# Must the charge sit at the centre?

**Student:** Jost gives a charge $q$ in a cavity of radius $R$ the polarisation energy

$$W_0=-\frac{q^2}{8\pi\varepsilon_0R}\left(1-\frac1\varepsilon\right).$$

For Ca²⁺ replacing Na⁺ in NaCl, $q=+e$. But why must the ion sit at the centre?

**Lecturer:** That is an assumption. It leaves the reaction potential with a constant part alone. Let's drop it and keep the rest: rigid point ions, an empty spherical cavity, and around it an infinite, linear, uniform medium of relative permittivity $\varepsilon$, unpolarised in the perfect crystal.

**Student:** So I move $+e$ by a distance $d<R$?

**Lecturer:** No. Polarisation responds to the change from the perfect crystal. You removed $+e$ at the centre and put $+2e$ at $d$. The excess charges are $-e$ at $0$ and $+2e$ at $d$.

**Student:** The total is still $+e$.

**Lecturer:** But the dipole moment is $2ed$, not $ed$. Put charges $Q_i$ at $z_i$ on the $z$ axis and define $M_l=\sum_iQ_iz_i^l$, with $M_0=\sum_iQ_i$. Between the charges and the wall, and then outside, the potential's $l$-th parts are

$$\frac{P_l(\cos\theta)}{4\pi\varepsilon_0}\left(\frac{M_l}{r^{l+1}}+A_lr^l\right),\qquad \frac{P_l(\cos\theta)}{4\pi\varepsilon_0}\frac{B_l}{r^{l+1}}.$$

Continuity of the potential and of the normal displacement field at $R$ requires

$$M_l+A_lR^{2l+1}=B_l,$$
$$(l+1)M_l-lA_lR^{2l+1}=\varepsilon(l+1)B_l.$$

Eliminating $B_l$ gives

$$A_l=-\frac{c_lM_l}{R^{2l+1}},\qquad c_l=\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}.$$

**Student:** And the energy is charge times reaction potential?

**Lecturer:** Half of that. The reaction potential grows in proportion to the charges as they are built up. On the axis it is $\sum_lA_lz^l/(4\pi\varepsilon_0)$, so

$$W=-\frac1{8\pi\varepsilon_0}\sum_{l=0}^{\infty}\frac{c_lM_l^2}{R^{2l+1}}.$$

The $l=0$ term is Jost's result. The first correction has $M_1=2ed$:

$$\Delta W=-\frac{(2ed)^2}{8\pi\varepsilon_0R^3}\,\frac{2(\varepsilon-1)}{2\varepsilon+1},\qquad
\frac{\Delta W}{W_0}=\frac{2\varepsilon}{2\varepsilon+1}\left(\frac{2d}{R}\right)^2.$$

**Student:** It's negative! Then why doesn't the ion run to the wall?

**Lecturer:** This energy does push it outwards. $W$ contains no short-range repulsion, so it cannot fix the equilibrium position. We prescribe $d$.

**Student:** Then give me numbers.

**Lecturer:** Compiled values for NaCl at 300 K are a lattice constant $a=$ 5.64 Å (Wikipedia) and a static dielectric constant $\varepsilon=$ 5.895 (Andeen 1970). Assume a cavity radius $R=a/2=$ 2.82 Å and a displacement $d=$ 0.3 Å. In this model:

| Quantity | Value |
|---|---|
| $W_0$ | −2.12 eV |
| $\Delta W$ | −0.0885 eV |
| $\Delta W/W_0$ | 4.17% |
| Sum of terms $l=1$ to $20$ | −0.0895 eV |

**Student:** And if I had moved just the net charge $+e$?

**Lecturer:** Then $M_1=ed$, and you would have found a quarter of $\Delta W$. The net charge sets Jost's term, but the full charge of the moving ion sets the first correction.

All three curves fall ever more steeply as the charge moves outwards, but the $l=1$ term for the net charge falls only a quarter as far as that for the full ion. They show the energy change from the central position against $d$, with $R=$ 2.82 Å and $\varepsilon=$ 5.895 held fixed. For the full ion, the sum of terms $l=1$ to $20$ stays close to the $l=1$ term at small $d$ and drops clearly below it further out.

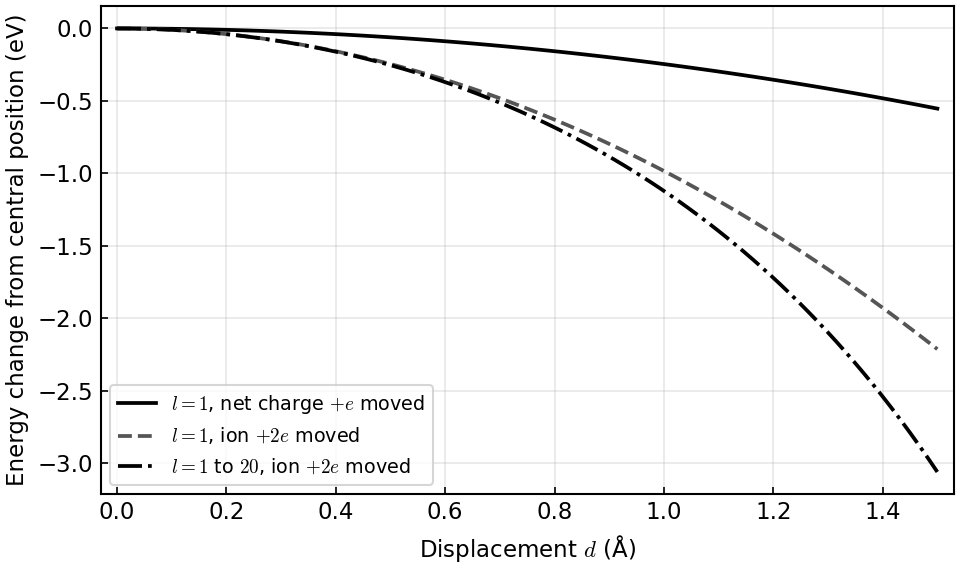

